# Linear magnetoresistance of balanced electron–hole puddles

## Statement

A two-dimensional sheet consists of electron puddles and hole puddles. Both kinds have the zero-field conductivity $\sigma_0=1/\rho_0$ and the mobility $\mu>0$. The pattern is statistically unchanged when electrons and holes are exchanged, and also when it is turned by a quarter turn. In a perpendicular magnetic field $B$ the large-scale resistivity is

$$
\rho_{xx}(B)=\rho_0\sqrt{1+(\mu B)^2},\qquad \rho_{xy}(B)=\rho_{yx}(B)=0 .
$$

For $\mu|B|\gg1$ the resistivity approaches the straight line $\rho_0\mu|B|$. The shape and size of the puddles do not enter.

## Premises and conventions

The sheet lies in the $xy$ plane and $B$ is the component of the magnetic field along $+z$. The elementary charge is $e>0$. The function $s(\mathbf r)$ is $+1$ in hole puddles and $-1$ in electron puddles. The dimensionless field is $\beta=\mu B$. The matrix

$$
R=\begin{pmatrix}0&-1\\1&0\end{pmatrix},\qquad R^2=-1,
$$

turns a vector counterclockwise by a quarter turn. The symbol $1$ also denotes the unit matrix where a matrix is required. Angle brackets denote an average over the area of the sheet.

1. **Local transport.** Each puddle holds one type of carrier with sheet density $n$. Transport is classical and linear, with drift velocity $\mathbf v=s\mu(\mathbf E+\mathbf v\times\mathbf B)$. Here $\mathbf E$ is minus the gradient of the voltage, that is, of the electrochemical potential per unit charge.
2. **Steady flow.** The current density $\mathbf j$ and the field obey $\nabla\cdot\mathbf j=0$ and $\partial_xE_y-\partial_yE_x=0$ in the whole sheet. Puddle boundaries therefore add no resistance: the normal current and the voltage are continuous there.
3. **Large scale.** The pattern is statistically homogeneous and ergodic, and the sheet is large compared with its puddles. A periodic pattern with a randomly placed origin is included.
4. **Exchange symmetry.** The patterns $s$ and $-s$ have the same statistics. It follows that $\langle s\rangle=0$, so the two areas are equal.
5. **Isotropy.** The statistics of $s$ are unchanged by a quarter turn.

## Proof

### Step 1: the local conductivity tensor

The current density is $\mathbf j=sen\mathbf v$. Multiplying the velocity law by $sen$ and using $s^2=1$ gives

$$
\mathbf j=en\mu\,\mathbf E+s\mu\,\mathbf j\times\mathbf B .
$$

With $\sigma_0=en\mu$ and $\mathbf j\times\mathbf B=B(j_y,-j_x)=-BR\,\mathbf j$, this becomes

$$
\mathbf E=\rho_0(1+s\beta R)\,\mathbf j .
$$

Since $(1+s\beta R)(1-s\beta R)=1-s^2\beta^2R^2=1+\beta^2$, the inverse relation is

$$
\mathbf j=\sigma[s]\,\mathbf E,\qquad
\sigma[s]=\sigma_d(1-s\beta R),\qquad
\sigma_d=\frac{\sigma_0}{1+\beta^2}.
$$

The diagonal resistivity inside either type of puddle is $\rho_0$ at every $B$. The two types differ in the sign of their Hall term, but their tensors have the same determinant:

$$
D=\det\sigma[s]=\sigma_d^2(1+\beta^2)=\frac{\sigma_0^2}{1+\beta^2}.
$$

### Step 2: the effective tensor

For a statistically homogeneous curl-free field $\mathbf e$ and divergence-free field $\mathbf j$, both with finite mean square,

$$
\langle\mathbf e\cdot\mathbf j\rangle=\langle\mathbf e\rangle\cdot\langle\mathbf j\rangle .
$$

In a periodic pattern one writes $\mathbf e=\langle\mathbf e\rangle-\nabla\varphi$ with periodic $\varphi$. Then $\nabla\varphi\cdot\mathbf j=\nabla\cdot(\varphi\mathbf j)$ integrates to zero over a cell. For ergodic random patterns the identity is the orthogonality in Weyl's decomposition of vector fields.

Because $\mathbf e\cdot R\mathbf e=0$, the local tensor satisfies $\mathbf e\cdot\sigma[s]\mathbf e=\sigma_d|\mathbf e|^2$. This positive bound guarantees, by the Lax–Milgram theorem, a solution for each prescribed mean field. The solution is unique: the difference $\mathbf e$ of two solutions with equal mean has $\langle\mathbf e\rangle=0$, hence

$$
\sigma_d\langle|\mathbf e|^2\rangle=\langle\mathbf e\cdot\sigma[s]\mathbf e\rangle=0,
$$

and $\mathbf e=0$. The mean current is thus a linear function of the mean field,

$$
\langle\mathbf j\rangle=\Sigma[s]\,\langle\mathbf E\rangle ,
$$

which defines the effective conductivity tensor $\Sigma[s]$. By ergodicity it depends on the statistics of the pattern and not on the individual realisation.

The tensor is invertible, since for a nonzero mean field

$$
\langle\mathbf E\rangle\cdot\Sigma\langle\mathbf E\rangle=\sigma_d\langle|\mathbf E|^2\rangle\ge\sigma_d|\langle\mathbf E\rangle|^2>0 .
$$

Its symmetric part is therefore positive definite. The determinant of a real two-by-two matrix equals the determinant of its symmetric part plus the square of its antisymmetric off-diagonal element, so $\det\Sigma>0$.

### Step 3: the dual fields

From a solution $(\mathbf E,\mathbf j)$ for the pattern $s$, define

$$
\mathbf E'=\frac{1}{\sqrt D}\,R\,\mathbf j,\qquad \mathbf j'=\sqrt D\,R\,\mathbf E .
$$

Since $R\mathbf j=(-j_y,j_x)$ and $R\mathbf E=(-E_y,E_x)$,

$$
\partial_xE'_y-\partial_yE'_x=\frac{\nabla\cdot\mathbf j}{\sqrt D}=0,\qquad
\nabla\cdot\mathbf j'=-\sqrt D\,(\partial_xE_y-\partial_yE_x)=0 .
$$

The new fields obey the equations of steady flow. The constancy of $D$ over the sheet is used here: a prefactor that varied from puddle to puddle would add gradient terms.

To find their conductivity, insert $\mathbf E=\sigma[s]^{-1}\mathbf j$ and $\mathbf j=\sqrt D\,R^{-1}\mathbf E'$:

$$
\mathbf j'=D\,R\,\sigma[s]^{-1}R^{-1}\mathbf E'=D\,\sigma[s]^{-1}\mathbf E' .
$$

The second equality holds because $\sigma[s]$ is a combination of $1$ and $R$ and so commutes with $R$. Finally,

$$
D\,\sigma[s]^{-1}=\frac{\sigma_0^2}{1+\beta^2}\,\frac{1+s\beta R}{\sigma_0}
=\sigma_d(1+s\beta R)=\sigma[-s].
$$

The dual fields solve the transport problem in which electrons and holes have changed places, at the same $B$.

### Step 4: duality for the effective tensor

Averaging the definitions of the dual fields gives $\langle\mathbf E'\rangle=R\langle\mathbf j\rangle/\sqrt D$ and $\langle\mathbf j'\rangle=\sqrt D\,R\langle\mathbf E\rangle$. With $\langle\mathbf E\rangle=\Sigma[s]^{-1}\langle\mathbf j\rangle$,

$$
\langle\mathbf j'\rangle=D\,R\,\Sigma[s]^{-1}R^{-1}\langle\mathbf E'\rangle .
$$

Since $\Sigma[s]$ is invertible, $\langle\mathbf E'\rangle$ can take any value. By the uniqueness shown in Step 2, the matrix in this relation is $\Sigma[-s]$. For any invertible two-by-two matrix $M$, direct multiplication gives $RM^{-1}R^{-1}=M^{\mathsf T}/\det M$. Therefore

$$
\Sigma[-s]=\frac{D}{\det\Sigma[s]}\,\Sigma[s]^{\mathsf T}.
$$

### Step 5: exchange symmetry removes the Hall response

Premise 4 gives $\Sigma[-s]=\Sigma[s]=\Sigma$, so

$$
\Sigma=\frac{D}{\det\Sigma}\,\Sigma^{\mathsf T}.
$$

Taking the determinant of both sides yields $\det\Sigma=D^2/\det\Sigma$. Both $D$ and $\det\Sigma$ are positive, so

$$
\det\Sigma=D .
$$

Inserting this result gives $\Sigma=\Sigma^{\mathsf T}$. The antisymmetric part, which is the mean Hall response, vanishes.

### Step 6: isotropy fixes the remaining elements

Turning the pattern and its fields together by a quarter turn gives another solution, because the local tensor commutes with $R$. Its effective tensor is $R\Sigma R^{-1}$. By Premise 5 this equals $\Sigma$. For the symmetric matrix

$$
\Sigma=\begin{pmatrix}a&b\\b&d\end{pmatrix},\qquad
R\Sigma R^{-1}=\begin{pmatrix}d&-b\\-b&a\end{pmatrix},
$$

equality requires $a=d$ and $b=0$. Hence $\Sigma=a\,1$ with $a>0$ and $a^2=D$:

$$
\Sigma=\sqrt D\;1=\frac{\sigma_0}{\sqrt{1+\beta^2}}\;1 .
$$

Inversion gives $\rho_{xx}=\rho_0\sqrt{1+(\mu B)^2}$ and vanishing off-diagonal resistivities, as stated. $\square$

## Limits and consequences

**Low field.** Expansion about $\beta=0$ gives $\rho_{xx}/\rho_0=1+\tfrac12\beta^2+O(\beta^4)$. The initial rise is quadratic.

**High field.** For $\beta>0$,

$$
\beta<\sqrt{1+\beta^2}<\beta+\frac{1}{2\beta},
$$

where the upper bound follows from $(\beta+1/(2\beta))^2=1+\beta^2+1/(4\beta^2)$. The distance from the line $\rho_{xx}=\rho_0\mu B$ thus tends to zero. The slope is

$$
\frac{d\rho_{xx}}{dB}=\rho_0\mu\,\frac{\mu B}{\sqrt{1+(\mu B)^2}}\;\longrightarrow\;\rho_0\mu=\frac{1}{en}\qquad(\mu B\to\infty).
$$

**Origin of the extra resistance.** Since $\mathbf j\cdot R\mathbf j=0$, the local heating is $\mathbf j\cdot\mathbf E=\rho_0|\mathbf j|^2$. Its average equals $\langle\mathbf j\rangle\cdot\langle\mathbf E\rangle=\rho_{xx}|\langle\mathbf j\rangle|^2$, so

$$
\frac{\langle|\mathbf j|^2\rangle}{|\langle\mathbf j\rangle|^2}=\sqrt{1+\beta^2}.
$$

The magnetoresistance measures how unevenly the current is distributed.

Step 6 gives the square-root law, plotted here as $\rho_{xx}/\rho_0$ against $\mu B$ together with its second-order low-field expansion and its high-field line; in these scaled variables no other parameter enters. The full curve starts along the parabola, falls below it as the field grows, and approaches the straight line from above.

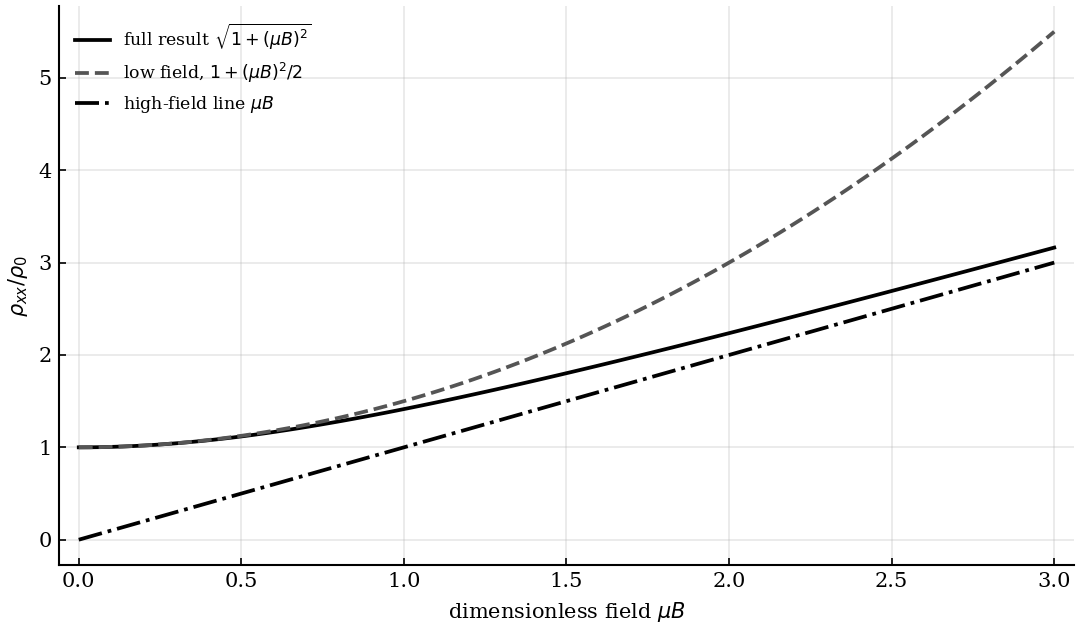

## Two independent checks

**Stripes.** Let electron and hole stripes of equal width alternate along $x$. This pattern has exchange symmetry but is not isotropic, so Step 5 applies and Step 6 does not. Here $j_x$ and $E_y$ are uniform. The local relations are

$$
j_x=\sigma_d(E_x+s\beta E_y),\qquad j_y=\sigma_d(E_y-s\beta E_x).
$$

The first gives $E_x=j_x/\sigma_d-s\beta E_y$, with average $\langle E_x\rangle=j_x/\sigma_d$. Inserting $E_x$ into the second and averaging gives $\langle j_y\rangle=\sigma_d(1+\beta^2)E_y=\sigma_0E_y$. Thus

$$
\Sigma=\begin{pmatrix}\sigma_d&0\\0&\sigma_0\end{pmatrix},\qquad
\det\Sigma=\sigma_d\sigma_0=D,
$$

in agreement with Step 5. The resistivity is $\rho_0(1+\beta^2)$ across the stripes and $\rho_0$ along them. The square-root law therefore needs the premise of isotropy.

**Checkerboard at low field.** In suitable length units a checkerboard is

$$
s=\Big(\frac4\pi\Big)^2\sum_{m,n}\frac{\sin mx\,\sin ny}{mn},
$$

where $m$ and $n$ run over the positive odd integers. Let the mean field be $E_0$ along $x$, and write $\mathbf E=E_0\hat{\mathbf x}+\beta\nabla u+O(\beta^2)$. The terms of first order in $\nabla\cdot\mathbf j=0$ give $\nabla^2u=E_0\,\partial_ys$. Solving this for each sine product yields

$$
\partial_yu=E_0\Big(\frac4\pi\Big)^2\sum_{m,n}\frac{n^2}{m^2+n^2}\,\frac{\sin mx\,\sin ny}{mn}.
$$

The mean current is $\langle j_x\rangle=\sigma_d\big(E_0+\beta^2\langle s\,\partial_yu\rangle\big)+O(\beta^3)$. Each squared sine product averages to $1/4$, so

$$
\frac{\langle s\,\partial_yu\rangle}{E_0}=\Big(\frac{8}{\pi^2}\Big)^2\sum_{m,n}\frac{1}{m^2n^2}\,\frac{n^2}{m^2+n^2}=\frac12 .
$$

The last value follows by exchanging the names $m$ and $n$ and adding the two forms of the sum. Their total is $(8/\pi^2)^2\big(\sum_m m^{-2}\big)^2=1$, because $\sum_m m^{-2}=\pi^2/8$ over odd $m$. The effective conductivity is therefore $\sigma_d(1+\tfrac12\beta^2)$ to second order, which matches the expansion of $\sqrt D=\sigma_d\sqrt{1+\beta^2}$.

## Numerical illustration: a graphene-type magnetic sensor

Consider a model of a magnetic sensor with a CVD graphene channel at 300 K that satisfies the five premises. The assumed mobility at this temperature is 10000 cm²/(V s), and the assumed carrier density in each puddle is 5 × 10¹¹ cm⁻². The results belong to this model. The zero-field resistivity is

$$
\rho_0=\frac{1}{en\mu},
$$

which gives 1250 Ω per square. The square-root law then yields the following values.

| $B$ (T) | $\mu B$ | $\rho_{xx}/\rho_0$ | $\rho_{xx}$ (Ω per square) |
|---|---|---|---|
| 0.2 | 0.200 | 1.02 | 1270 |
| 1 | 1 | 1.41 | 1770 |
| 2 | 2 | 2.24 | 2790 |

The channel is a strip with length-to-width ratio $L/W$ equal to 5 and ideal contacts across its full width. Because the effective conductivity is a scalar, a uniform current along the strip satisfies the conditions at the edges and at the contacts. The resistance is therefore $\rho_{xx}L/W$, and the mean Hall voltage is zero.

At a bias current of 0.1 mA the voltage along the strip is 624 mV without a field and 1400 mV at 2 T. The field signal is the difference, 771 mV. The sensitivity at 2 T is

$$
\frac{dV}{dB}=I\,\frac{L}{W}\,\rho_0\mu\,\frac{\mu B}{\sqrt{1+(\mu B)^2}},
$$

or 558 mV/T. This is 0.894 of its high-field limit $I(L/W)/(en)$, which is 624 mV/T.